Dear colleague,

Under the premises below, the build-up time of the ¹⁹F polarisation in your doped CaF₂ follows from one length $F$, the capture radius of a paramagnetic centre. I calculate it first in a model with two levels of polarisation, one near the centre and one far from it. That model is solved by algebra and contains both the rapid-diffusion and the slow-diffusion law. I then solve the differential equation itself, compare the two results, and show what a measurement of the build-up time determines.

## Premises and the general statement

I treat the nuclear polarisation $P(r,t)$ as a continuous, spherically symmetric field with a constant, isotropic spin-diffusion coefficient $D$. A centre at the origin drives a nucleus at distance $r$ towards the polarisation $P_0$ at the rate $C/r^6$, where $C$ is averaged over direction. The target $P_0$ is the thermal polarisation when you study relaxation and the driven one when you apply microwaves, and both $C$ and $P_0$ are constant in time. Nuclei inside the barrier radius $b$ exchange no polarisation with the others and are not counted in the signal. Thus

$$\frac{\partial P}{\partial t}=D\nabla^2P-\frac{C}{r^6}(P-P_0),\qquad \frac{\partial P}{\partial r}\Big|_{r=b}=0. \tag{1}$$

The centres have number density $N$. I give each its own spherical cell of radius $R$, with $4\pi R^3N/3=1$, and let no polarisation cross the surface of the cell. The deficit $P_0-P$ then obeys a homogeneous linear equation and is a sum of exponentially decaying modes. The lowest decay rate, $1/T_R$, governs the late approach to $P_0$. I write $1/T$ for its leading term in the dilute limit, $R\to\infty$ at fixed $C$, $D$ and $b$.

The constants combine into a length $\beta$ and one dimensionless number, which I use in two forms:

$$\beta=\Big(\frac CD\Big)^{1/4},\qquad \delta=\frac{\beta^2}{2b^2},\qquad \kappa=\frac{C}{Db^4}=4\delta^2 .$$

The number $\kappa$ is the direct rate at the barrier, $C/b^6$, divided by the diffusion rate $D/b^2$. Rapid diffusion means $\kappa\ll1$ and slow diffusion means $\kappa\gg1$. The general statement to be derived is

$$\frac1T=4\pi NDF,\qquad F=c_0\,\beta\,\frac{I_{3/4}(\delta)}{I_{-3/4}(\delta)},\qquad c_0=\frac{2\Gamma(3/4)}{\Gamma(1/4)}, \tag{2}$$

where $I_\nu$ is the modified Bessel function of the first kind and $c_0=$ 0.676.

## From the cell to one length

Let $u(r)$ be the steady deficit around a single centre, in units of the deficit far away. With primes for radial derivatives, equation (1) gives

$$(r^2u')'=\frac{\beta^4}{r^4}\,u,\qquad u'(b)=0,\qquad u(\infty)=1. \tag{3}$$

I define $F$ as the limit of $r^2u'$ at large $r$, so that $u\simeq1-F/r$ there. The inward flow of deficit per unit distant deficit is then $4\pi DF$, the same as for a perfectly absorbing sphere of radius $F$.

A solution that starts positive and flat at $b$ has $r^2u'$ increasing, by (3). Hence $0<u<1$ and $0\le r^2u'\le F$. Integrating the last inequality inwards from infinity, and integrating (3) from $R$ to infinity, gives

$$u\ge1-\frac Fr,\qquad R^2u'(R)\ge F-\frac{\beta^4}{3R^3}. \tag{4}$$

The length $F$ is also the minimum of the functional

$$E[v]=\int_b^\infty\Big(r^2v'^2+\frac{\beta^4}{r^4}\,v^2\Big)dr \tag{5}$$

over continuous profiles with $v(\infty)=1$. To see this, integrate by parts with (3), which gives $E[u]=F$. For $v=u+\eta$ with $\eta(\infty)=0$, the cross term reduces to the boundary values of $2r^2u'\eta$, which vanish at both ends. Therefore $E[v]=F+E[\eta]\ge F$.

Two inequalities now connect $F$ with the decay rate in the cell. For the first, use $u$ as the trial function in Rayleigh's principle for the lowest eigenvalue:

$$\frac1{T_R}\le\frac{DF}{\int_b^Ru^2r^2\,dr}.$$

Here I have enlarged the numerator by extending its integral to infinity. Since $u^2\ge2u-1\ge1-2F/r$, the denominator is at least $(R^3/3)(1-3F/R-b^3/R^3)$.

For the second, let $\phi>0$ be the lowest mode of the cell. It satisfies $D(r^2\phi')'=r^2(C/r^6-1/T_R)\phi$. The right side changes sign once, from positive to negative, and $r^2\phi'$ vanishes at both ends, so $\phi$ increases with $r$. Green's identity for $\phi$ and $u$ reads

$$\frac1{T_R}\int_b^R\phi\,u\,r^2dr=DR^2u'(R)\,\phi(R),$$

and the integral is at most $\phi(R)R^3/3$. With (4), $3/R^3=4\pi N$ and $1/T=4\pi NDF$, the two inequalities become

$$1-\frac{\beta^4}{3FR^3}\;\le\;\frac{T}{T_R}\;\le\;\frac1{1-3F/R-b^3/R^3}, \tag{6}$$

provided the last denominator is positive. Both bounds tend to 1 as $R\to\infty$. This proves the first part of (2) and bounds its error at a finite concentration.

## The two-level model

By (5), each model profile gives an upper bound on $F$ and hence a lower bound on $T$. The simplest has a single level, $v=1$, and gives

$$F_1=\frac{\beta^4}{3b^3},\qquad 4\pi NDF_1=\frac{4\pi}{3}\frac{NC}{b^3}. \tag{7}$$

This rate is the volume average of $C/r^6$ outside the barrier. It contains no $D$, so a single level cannot describe a build-up limited by diffusion.

I therefore add a second level, a core of outer radius $\rho\ge b$ with a uniform deficit $1-q$. It is joined to the distant nuclei by the source-free solution of the diffusion equation:

$$v(r)=\begin{cases}1-q, & b\le r\le\rho,\\ 1-q\rho/r, & r\ge\rho.\end{cases}$$

The parameter $q$ is the lead of the core over the distant nuclei. At $q=0$ the two have the same polarisation, and at $q=1$ the core has reached $P_0$.

The functional has three parts. The gradient outside the core gives $\rho q^2$. The direct transfer within the core gives $\beta^4(1-q)^2(b^{-3}-\rho^{-3})/3$. The direct transfer outside it gives $\beta^4\rho^{-3}(1/3-q/2+q^2/5)$. Their sum is

$$E(q,\rho)=\rho q^2+\frac{\beta^4(1-q)^2}{3b^3}+\frac{\beta^4}{\rho^3}\Big(\frac q6-\frac{2q^2}{15}\Big). \tag{8}$$

At fixed $\rho$ this is the quadratic $F_1-2Bq+Mq^2$, with

$$B=F_1-\frac{\beta^4}{12\rho^3},\qquad M=\rho+F_1-\frac{2\beta^4}{15\rho^3}>0 .$$

Its minimum, $F_1-B^2/M$, is a rational function of $C/D$. A rational function behaves as an integer power at large argument, so a core of fixed size cannot produce a fourth root. The radius has to be free as well. Two levels with an adjustable boundary are, in this sense, the smallest model for the problem.

Setting $\partial E/\partial\rho=0$ gives

$$\rho^4=\beta^4\,\frac{5-4q}{10q}. \tag{9}$$

The condition $\partial E/\partial q=0$ is

$$2\rho q+\frac{\beta^4}{\rho^3}\Big(\frac16-\frac{4q}{15}\Big)=\frac{2\beta^4(1-q)}{3b^3}.$$

By (9), the first term equals $\beta^4\rho^{-3}(1-4q/5)$. The factor $\beta^4$ then cancels and leaves

$$\frac{\rho^3}{b^3}=\frac{35-32q}{20(1-q)}. \tag{10}$$

Inserting (9) and (10) into (8), I obtain the model's capture radius $F_2$ and the corresponding $\kappa$, both in closed form with $q$ as parameter:

$$F_2=\rho\,q\,\frac{35-27q}{6(5-4q)},\qquad \kappa=\frac{10q}{5-4q}\left[\frac{35-32q}{20(1-q)}\right]^{4/3}. \tag{11}$$

Both factors of $\kappa$ increase on $0<q<1$, and their product runs from zero to infinity. Each set of $C$, $D$ and $b$ thus has one solution in this interval, and (10) shows that its core lies outside the barrier.

**Rapid diffusion** is the end $q\to0$. There $\rho^3\to7b^3/4$, and (9) gives $q\rho\simeq\beta^4/(2\rho^3)=2\beta^4/(7b^3)$. Then $F_2\simeq7q\rho/6=\beta^4/(3b^3)$, which is (7). Putting this radius into $F_1-B^2/M$, with $M\simeq\rho$, gives the next term:

$$\frac{F_2}{b}=\frac\kappa3-\frac4{49}\Big(\frac47\Big)^{1/3}\kappa^2+\dots \tag{12}$$

**Slow diffusion** is the end $q\to1$. There (9) gives $\rho\to10^{-1/4}\beta$, and (11) gives $F_2\to4\rho/3$. The model's build-up time $T_2$, defined by $1/T_2=4\pi NDF_2$, obeys

$$\frac1{T_2}\to\frac{16\pi}{3\cdot10^{1/4}}\,N\,C^{1/4}D^{3/4}. \tag{13}$$

You can read the origin of the fourth root from (8) at $q=1$, where $E=\rho+\beta^4/(30\rho^3)$. The first term is diffusion onto a fully polarised core and grows with its radius. The second is direct transfer to the nuclei outside the core and falls with its radius. Their sum is least at a radius proportional to $\beta$, and the barrier drops out because it lies within a region already at $P_0$.

## The full solution

Substitute $x=\beta^2/(2r^2)$, so that the barrier is at $x=\delta$ and infinity is at $x=0$. Equation (3) becomes

$$\frac{d^2u}{dx^2}+\frac1{2x}\frac{du}{dx}=u .$$

Writing $u=x^{1/4}y(x)$ turns this into the modified Bessel equation of order $1/4$ for $y$. Since $I_\nu(x)\simeq(x/2)^\nu/\Gamma(1+\nu)$ at small $x$, the solution with $u=1$ at $x=0$ is

$$u=\Gamma(3/4)\Big(\frac x2\Big)^{1/4}\big[I_{-1/4}(x)-A\,I_{1/4}(x)\big]. \tag{14}$$

The Bessel recurrence relations give

$$\frac{d}{dx}\big[x^{1/4}I_{-1/4}\big]=x^{1/4}I_{3/4},\qquad \frac{d}{dx}\big[x^{1/4}I_{1/4}\big]=x^{1/4}I_{-3/4}.$$

Zero flux at the barrier therefore requires $A=I_{3/4}(\delta)/I_{-3/4}(\delta)$. Far from the centre, where $(x/2)^{1/2}=\beta/(2r)$ is small, (14) reduces to

$$u\simeq1-A\,\frac{\Gamma(3/4)}{\Gamma(5/4)}\,\frac{\beta}{2r}.$$

With $\Gamma(5/4)=\Gamma(1/4)/4$, the coefficient of $-1/r$ is $F=c_0\beta A$. This completes the proof of (2).

For small $\delta$, the power series of the two Bessel functions give

$$A=\frac{\Gamma(1/4)}{\Gamma(7/4)}\Big(\frac\delta2\Big)^{3/2}\Big(1-\frac67\delta^2+\dots\Big),\qquad \frac Fb=\frac\kappa3-\frac{\kappa^2}{14}+\dots \tag{15}$$

The leading term is the rapid-diffusion law $1/T=(4\pi/3)NC/b^3$, which the model reproduces with its coefficient. The coefficient of $-\kappa^2$ is 0.0714 here and 0.0677 in the model's expansion (12).

For large $\delta$, both Bessel functions approach $e^\delta/\sqrt{2\pi\delta}$, so $A\to1$ and

$$\frac1T\to4\pi c_0\,N\,C^{1/4}D^{3/4}. \tag{16}$$

The model's law (13) has the same three exponents. Its coefficient is 9.42, against $4\pi c_0=$ 8.49, an excess of 10.9 %. The excess has the sign that the minimum principle requires.

The Wronskian of $I_{3/4}$ and $I_{-3/4}$ gives

$$\frac{dA}{d\delta}=\frac{\sqrt2}{\pi\delta\,I_{-3/4}(\delta)^2}>0, \tag{17}$$

so $A$ rises towards 1 from below and $F<c_0\beta$. We also have $F\le F_1$. Each limiting law therefore underestimates $T$ at finite $\kappa$. The two laws cross at $\kappa=(3c_0)^{4/3}=$ 2.57, and there the time given by (2) is 1.54 times the time given by either of them.

## Numbers for a fluorite lattice

I take the lattice constant of CaF₂ as $a=$ 5.466 Å (compiled value, Råsander 2015). The cubic cell of the fluorite structure has four calcium sites, and I let a fraction 10⁻⁶ of them carry a centre. This gives $N=$ 2.45 × 10¹⁶ cm⁻³ and $R=$ 21.4 nm. The choice between Eu²⁺ and Mn²⁺ enters (1) through $C$, $b$ and $P_0$, and $P_0$ does not affect the rate.

For the model I assume $D=$ 500 nm²/s, $b=$ 1 nm and the four values of $C$ in the table. The results rest on these assumed parameters and belong to the model, not to either dopant in the real crystal. In each row I solve the second equation of (11) for $q$, take $\rho$ from (10) and $F_2$ from (11), and calculate $F$ from (2).

| $C$ (nm⁶/s) | $\kappa$ | $q$ | $\rho$ (nm) | $F_2$ (nm) | $F$ (nm) | $F_2/F-1$ (%) |
|---|---|---|---|---|---|---|
| 50 | 0.100 | 0.0232 | 1.21 | 0.0327 | 0.0326 | 0.109 |
| 500 | 1 | 0.195 | 1.21 | 0.278 | 0.275 | 0.942 |
| 5000 | 10 | 0.735 | 1.29 | 1.17 | 1.11 | 4.59 |
| 50000 | 100 | 0.968 | 1.85 | 2.34 | 2.14 | 9.59 |

As $C$ increases, the core gains on the distant nuclei and expands. The model's excess grows from row to row and stays below its slow-diffusion limit in all four. The corresponding build-up times, in seconds, are these:

| $C$ (nm⁶/s) | $T$ from (2) | $T_2$ from (11) | rapid law (7) | slow law (16) |
|---|---|---|---|---|
| 50 | 199 | 199 | 195 | 17.1 |
| 500 | 23.6 | 23.4 | 19.5 | 9.61 |
| 5000 | 5.83 | 5.57 | 1.95 | 5.41 |
| 50000 | 3.04 | 2.77 | 0.195 | 3.04 |

In the two middle rows, which lie on either side of the crossing, the two-level model is closer to (2) than either limiting law.

The constant $C$ runs continuously over the range of the table in the figure, which shows the four times at the same density with $D=$ 500 nm²/s and $b=$ 1 nm. The time $T$ from (2) lies above both limiting laws and bends from the $C^{-1}$ law (7) to the $C^{-1/4}$ law (16) around their crossing at $C=$ 1280 nm⁶/s. The model's $T_2$ follows it through the bend and falls slightly below it as diffusion becomes the limiting step.

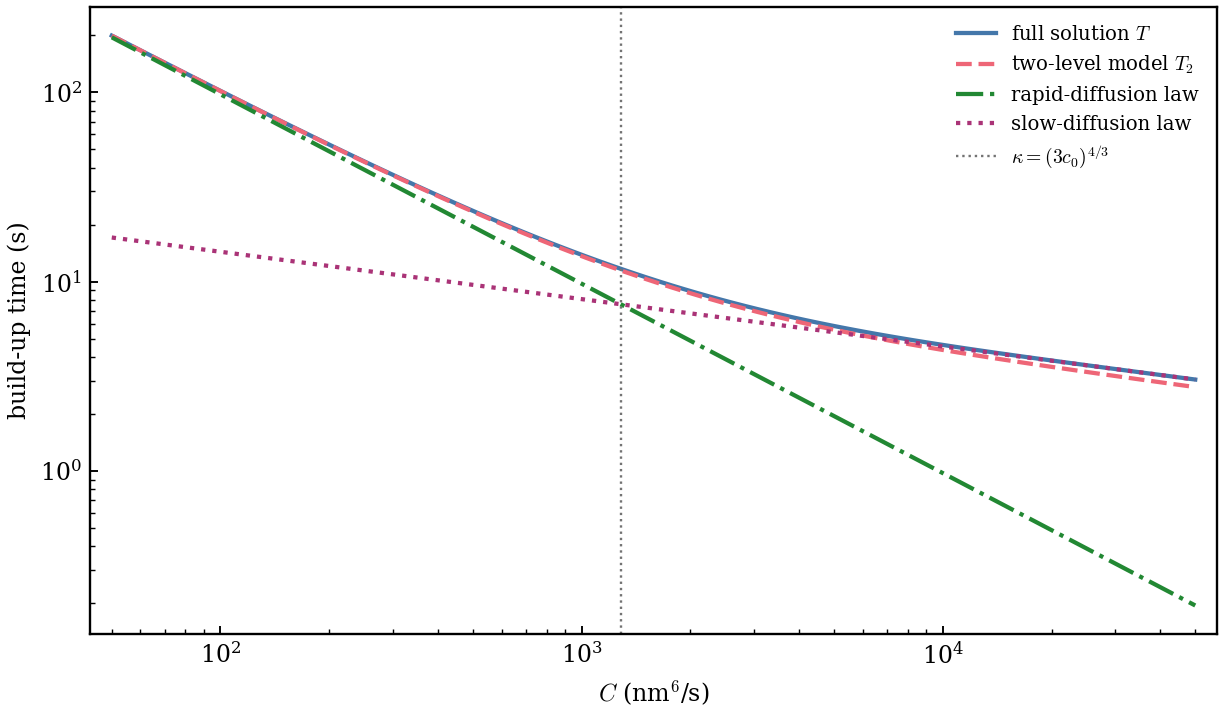

These times are dilute-limit values. For the third row, (6) places $T/T_R$ between 0.9997 and 1.186. As a check, I cut the cell into 30 shells with radii in geometric progression and give each its volume and its integral of $C/r^6$. Neighbours are joined by the conductance $4\pi D/(1/r_i-1/r_{i+1})$, where $r_i$ is the geometric mean of the inner and outer radii of shell $i$. The lowest eigenvalue of these rate equations gives $T/T_R=$ 1.10, inside the bounds. In this row the finite cell thus changes the rate by more than the two-level approximation does. Since $R\propto N^{-1/3}$, an eightfold dilution halves the leading correction $3F/R$ in the upper bound.

## What your measurement determines

In the dilute limit the rate has the form $1/T=4\pi NDb\,f(\kappa)$, with $f=F/b$. Define the slope $\alpha=d\ln f/d\ln\kappa$. Because $\kappa=C/(Db^4)$,

$$\frac{\partial\ln(1/T)}{\partial\ln C}=\alpha,\qquad \frac{\partial\ln(1/T)}{\partial\ln D}=1-\alpha,\qquad \frac{\partial\ln(1/T)}{\partial\ln b}=1-4\alpha .$$

One number therefore fixes the response to all three parameters.

In the model, $E$ is stationary in $q$ and $\rho$, so its derivative with respect to $\ln C$ is the part of (8) proportional to $\beta^4$, namely $F_2-\rho q^2$. For the full solution, use $\beta\propto\kappa^{1/4}$ and $\delta\propto\kappa^{1/2}$ at fixed $b$, together with (17). The two slopes are

$$\alpha_2=1-\frac{6q(5-4q)}{35-27q},\qquad \alpha=\frac14+\frac1{\sqrt2\,\pi\,I_{3/4}(\delta)\,I_{-3/4}(\delta)}. \tag{18}$$

Both equal 1 for rapid diffusion and $1/4$ for slow diffusion. The product of Bessel functions is a power series in $\delta^2$ with positive coefficients, so $\alpha$ falls monotonically between these values.

If you can vary $C$ by a known factor while $D$ and $b$ stay fixed, a slope between $1/4$ and 1 thus fixes $\kappa$. The time $T$ and the density $N$ then give the product $Db$, and with it $C/b^3=\kappa Db$. Separating the three parameters requires an independent value of one of them.

Take as a made-up reading $T=$ 10 s with slope $1/2$, at the density above and with the same assumed $D$. The dilute-limit formula gives $F=$ 0.650 nm. In the model, $\alpha_2=1/2$ is the quadratic $48q^2-87q+35=0$, whose root between 0 and 1 is $q=$ 0.603. Equation (11) then gives $\kappa=$ 5.78, $b=$ 0.712 nm and $C=$ 745 nm⁶/s. Solving $\alpha=1/2$ with the Bessel functions in (18) and using (2) gives $\kappa=$ 5.27, $b=$ 0.771 nm and $C=$ 929 nm⁶/s.